PREBIAS GAIN FROM A SUBCRITICAL CURRENT: PROBLEMS WITH SOLUTIONS

Conventions. The free layer of a magnetic tunnel junction is a single macrospin with unit vector m and perpendicular easy axis z. The angle θ is measured from the initial state m = +z, so a write takes θ from near 0 to near π. The anisotropy field is B_k = μ₀H_k, γ > 0 is the gyromagnetic ratio and α the damping constant. The energy is E = Δ k_BT sin²θ, with Δ the thermal stability factor. The current is given as a ratio i; positive i drives m away from +z, and Problem 1 shows that i = 1 is the critical value. The equation of motion without noise is

dm/dt = −[γB_k/(1 + α²)] [m_z m×z + α(m_z − i) m×(m×z)].

The reduced time is τ = αγB_k t/(1 + α²). A prebias is a current 0 < i₀ < 1 applied directly before the write pulse i > 1. Before the prebias the layer is in equilibrium at zero current. The write error rate W is the probability that θ < π/2 at the end of the write pulse.

PROBLEM 1. The polar angle

Derive the equation for θ(τ) and its form at small θ. Show that i = 1 is the critical current.

Solution.

The z component of m×z is zero. The z component of m×(m×z) is m_z² − 1 = −sin²θ. Hence

dm_z/dt = [αγB_k/(1 + α²)] (cos θ − i) sin²θ.

With m_z = cos θ, the left side is −sin θ dθ/dt. Division by −sin θ and the change to reduced time give

dθ/dτ = (i − cos θ) sin θ.

At small θ this becomes

dθ/dτ = (i − 1)θ.

A small deviation decays for i < 1 and grows for i > 1, so i = 1 is critical. The term m_z m×z turns m about z and leaves θ unchanged.

PROBLEM 2. The cone under a prebias

Let thermal noise act on the two small transverse components of m as isotropic Gaussian white noise whose strength does not depend on the current.

(a) Find the noise strength from equilibrium at i = 0.
(b) Find ⟨θ²⟩ after a prebias of reduced duration τ_p, and its limit for a long prebias.

Solution.

(a) For small θ, θ² is the sum of the squares of the two transverse components. The drift changes ⟨θ²⟩ at the rate 2(i − 1)⟨θ²⟩, and white noise adds a constant rate Q:

d⟨θ²⟩/dτ = 2(i − 1)⟨θ²⟩ + Q.

At i = 0 the Boltzmann density in the transverse plane is proportional to exp(−Δθ²). With the area element θ dθ it gives

⟨θ²⟩ = ∫θ³ exp(−Δθ²) dθ / ∫θ exp(−Δθ²) dθ = 1/Δ,

both integrals running from 0 to ∞. Setting the rate to zero at i = 0 gives Q = 2/Δ.

(b) Write v = Δ⟨θ²⟩. Under the prebias

dv/dτ_p = −2(1 − i₀)v + 2, with v(0) = 1.

The solution is

v(τ_p) = [1 − i₀ exp(−2(1 − i₀)τ_p)]/(1 − i₀).

For a long prebias the exponential vanishes, and

⟨θ²⟩ = 1/[Δ(1 − i₀)].

The subcritical current weakens the restoring drift while the noise stays the same, so the cone widens. The approach to the wide cone has the reduced time constant 1/[2(1 − i₀)], which grows as i₀ approaches 1.

PROBLEM 3. Growth in the write pulse

The write pulse i > 1 starts from ⟨θ²⟩ = v/Δ. Find ⟨θ²⟩ at reduced time τ in the small-angle regime, with the noise acting throughout. Identify the effective initial cone.

Solution.

The equation of Problem 2 now has a positive growth rate 2(i − 1). The initial value grows by exp[2(i − 1)τ]. Noise that enters at time r grows for the remaining time τ − r:

⟨θ²⟩ = (v/Δ) exp[2(i − 1)τ] + (2/Δ) ∫₀^τ exp[2(i − 1)(τ − r)] dr.

The integral equals {exp[2(i − 1)τ] − 1}/[2(i − 1)]. Therefore

⟨θ²⟩ = Θ² exp[2(i − 1)τ] − 1/[Δ(i − 1)],

Θ² = (1/Δ)[v + 1/(i − 1)].

Θ² is the effective initial cone: the real one plus the part supplied by noise during the pulse. For a fully equilibrated prebias, v = 1/(1 − i₀), and

Θ² = (i − i₀)/[Δ(1 − i₀)(i − 1)].

Without prebias, i₀ = 0 and Θ² = i/[Δ(i − 1)]. The ratio of the two effective cones is

ρ = (i − i₀)/[i(1 − i₀)].

The numerator exceeds the denominator by i₀(i − 1) > 0, so ρ > 1. The ratio of the real cones is 1/(1 − i₀). It is larger than ρ by the factor i/(i − i₀), because the noise during the pulse adds the same amount to both cones.

PROBLEM 4. From a small angle to the equator

Without noise, find the reduced time T that the write current needs to take θ from a small value θ₁ to π/2.

Solution.

With u = cos θ, the equation of Problem 1 becomes du/dτ = −(i − u)(1 − u²). Hence, with u₁ = cos θ₁,

T = ∫₀^{u₁} du/[(i − u)(1 − u²)].

The partial fractions are

1/[(i − u)(1 − u²)] = 1/[2(i − 1)(1 − u)] + 1/[2(i + 1)(1 + u)] − 1/[(i² − 1)(i − u)].

Integration gives

T = −ln(1 − u₁)/[2(i − 1)] + ln(1 + u₁)/[2(i + 1)] + ln[(i − u₁)/i]/(i² − 1).

For small θ₁, replace 1 − u₁ by θ₁²/2, 1 + u₁ by 2, and i − u₁ by i − 1. Collecting the logarithms,

T = ln(K/θ₁)/(i − 1), with K = 2^{i/(i+1)} [(i − 1)/i]^{1/(i+1)}.

The whole nonlinear part of the path is contained in K, which depends on i and not on the preparation of the layer.

PROBLEM 5. Error rate and prebias gain

Split the write pulse of length τ at an intermediate time τ_m. Up to τ_m use the noisy small-angle motion of Problem 3, and after τ_m the noise-free motion of Problem 4. Take the pulse long enough that exp[2(i − 1)τ_m] ≫ 1 and that the angle at τ_m which separates success from failure is still small.

(a) Find W.
(b) Find by how much an equilibrated prebias shortens the write pulse at fixed W.

Solution.

(a) A write fails if the angle at τ_m is too small to reach the equator in the time left, that is, if

θ(τ_m) < K exp[−(i − 1)(τ − τ_m)].

The linear motion with Gaussian noise keeps the two transverse components Gaussian, with equal variances ⟨θ²⟩/2. The probability that θ lies below a value y is then 1 − exp(−y²/⟨θ²⟩).

In ⟨θ²⟩ at τ_m, the term 1/[Δ(i − 1)] can be dropped: Problem 3 gives Δ(i − 1)Θ² = 1 + (i − 1)v > 1, so the growing term exceeds it by more than exp[2(i − 1)τ_m] ≫ 1. Then τ_m cancels, and

W = 1 − exp{−(K²/Θ²) exp[−2(i − 1)τ]}.

Solved for the pulse length,

τ = ln{K²/[Θ² (−ln(1 − W))]}/[2(i − 1)].

(b) At fixed i and W, the two pulse lengths differ through Θ² alone. The reduction is

G = ln ρ/[2(i − 1)] = ln{(i − i₀)/[i(1 − i₀)]}/[2(i − 1)].

This is the prebias gain. It is positive because ρ > 1. It contains neither Δ nor W.

PROBLEM 6. A prebias of finite length

(a) Find the gain G(τ_p) for a prebias of reduced duration τ_p.
(b) Show that the prebias lowers neither the total time under current nor the total charge.
(c) For a junction of constant resistance, find the τ_p that saves the most Joule heat.

Solution.

(a) The effective cone is proportional to 1 + (i − 1)v(τ_p), and without prebias this factor equals i. Hence

G(τ_p) = ln{[1 + (i − 1)v(τ_p)]/i}/[2(i − 1)].

(b) Write ε = exp(−2(1 − i₀)τ_p). Problem 2 gives dv/dτ_p = 2i₀ε, so

dG/dτ_p = i₀ε/[1 + (i − 1)v].

Since ε ≤ 1 and v ≥ 1, this slope is at most i₀/i. With G(0) = 0,

G(τ_p) ≤ (i₀/i)τ_p < τ_p for τ_p > 0.

The time saved in the write pulse is shorter than the prebias that buys it. The same bound reads iG ≤ i₀τ_p: the charge saved does not exceed the charge spent.

A stronger prebias gives a larger gain but needs longer to approach its full value, as the curves of G(τ_p) show for three values of i₀ at the fixed write current i = 2. Each curve is steepest at the start and levels off towards the gain of an equilibrated prebias.

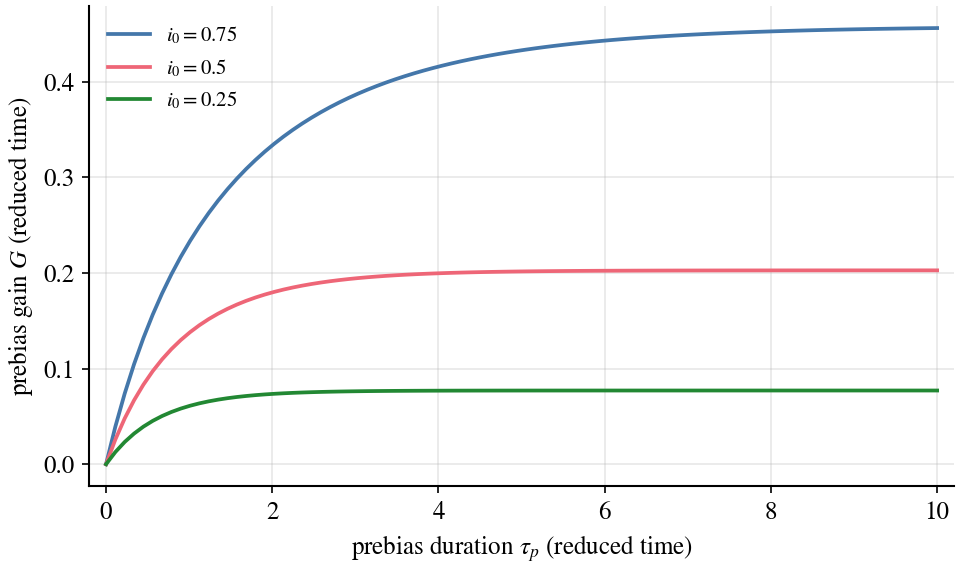

(c) Heat is proportional to i² times duration. The net saving is proportional to

H(τ_p) = i²G(τ_p) − i₀²τ_p.

The slope of G falls steadily, because ε falls and v rises. H therefore has at most one maximum, where i² dG/dτ_p = i₀². Insert

1 + (i − 1)v = [(i − i₀) − (i − 1)i₀ε]/(1 − i₀)

and collect ε:

ε[i²(1 − i₀) + i₀²(i − 1)] = i₀(i − i₀).

The bracket factorises as (i − i₀)(i + i₀ − i i₀). Thus

ε = i₀/(i + i₀ − i i₀),

τ_p* = ln[(i + i₀ − i i₀)/i₀]/[2(1 − i₀)].

Since i + i₀ − i i₀ exceeds i₀ by i(1 − i₀) > 0, τ_p* is positive. H starts from zero with the positive slope i₀(i − i₀), so H(τ_p*) > 0. The heat balance can gain although the charge balance cannot, because heat weights the larger current more strongly.

PROBLEM 7. A low-damping layer

A model layer has α = 0.004. Its anisotropy field B_k = 0.5 T and stability factor Δ = 60 are assumed, as is a g factor of 2, so that γ = 2μ_B/ħ. The write current is i = 2, the prebias i₀ = 0.5, and the required error rate W = 10⁻⁶.

(a) Find the unit of reduced time and the time constant of the prebias.
(b) Find the cone before and after equilibration under the prebias.
(c) Find the write pulse without prebias and the full prebias gain.
(d) Find the prebias duration that yields the fraction 0.9 of the full gain.
(e) Find the prebias that saves the most heat at constant resistance.

Solution.

(a) One unit of reduced time is

t_u = (1 + α²)/(αγB_k) = 2.84 ns.

The cone approaches its prebias width with the time constant

t_u/[2(1 − i₀)] = 2.84 ns.

The small α in the denominator of t_u makes this equilibration slow.

(b) The root-mean-square angle is 1/√Δ, or 7.40°, at zero current. After equilibration under the prebias it is 1/√[Δ(1 − i₀)], or 10.5°.

(c) Problem 4 gives K = 1.26. Without prebias, Θ² = i/[Δ(i − 1)] = 0.0333. The pulse length from Problem 5 is

τ = 8.84, or 25.1 ns.

The ratio of effective cones is ρ = 1.50, so the full gain is

G = ln ρ/[2(i − 1)] = 0.203, or 0.576 ns.

The write pulse after an equilibrated prebias lasts 24.6 ns.

(d) For a fraction f of the full gain, Problem 6(a) requires 1 + (i − 1)v = iρ^f, hence

v = (iρ^f − 1)/(i − 1) = 1.88.

Solving v(τ_p) of Problem 2 for the duration,

τ_p = ln{i₀/[1 − (1 − i₀)v]}/[2(1 − i₀)] = 2.13, or 6.05 ns.

This prebias shortens the write pulse by 0.519 ns. The total time under current therefore rises by 5.53 ns.

(e) Problem 6(c) gives

τ_p* = 1.10, or 3.12 ns.

The write pulse then shortens by 0.409 ns. The net heat saved is H(τ_p*)/(i²τ), or 0.850 percent of the heat of the write pulse without prebias.

Conclusion. At fixed i, i₀, Δ, W and B_k, the pulse length, the gain and the prebias duration all scale as (1 + α²)/α. Low damping lengthens the gain in nanoseconds and the equilibration that it needs by the same factor. In this model the prebias shortens the write pulse itself, at the price of a longer total time under current.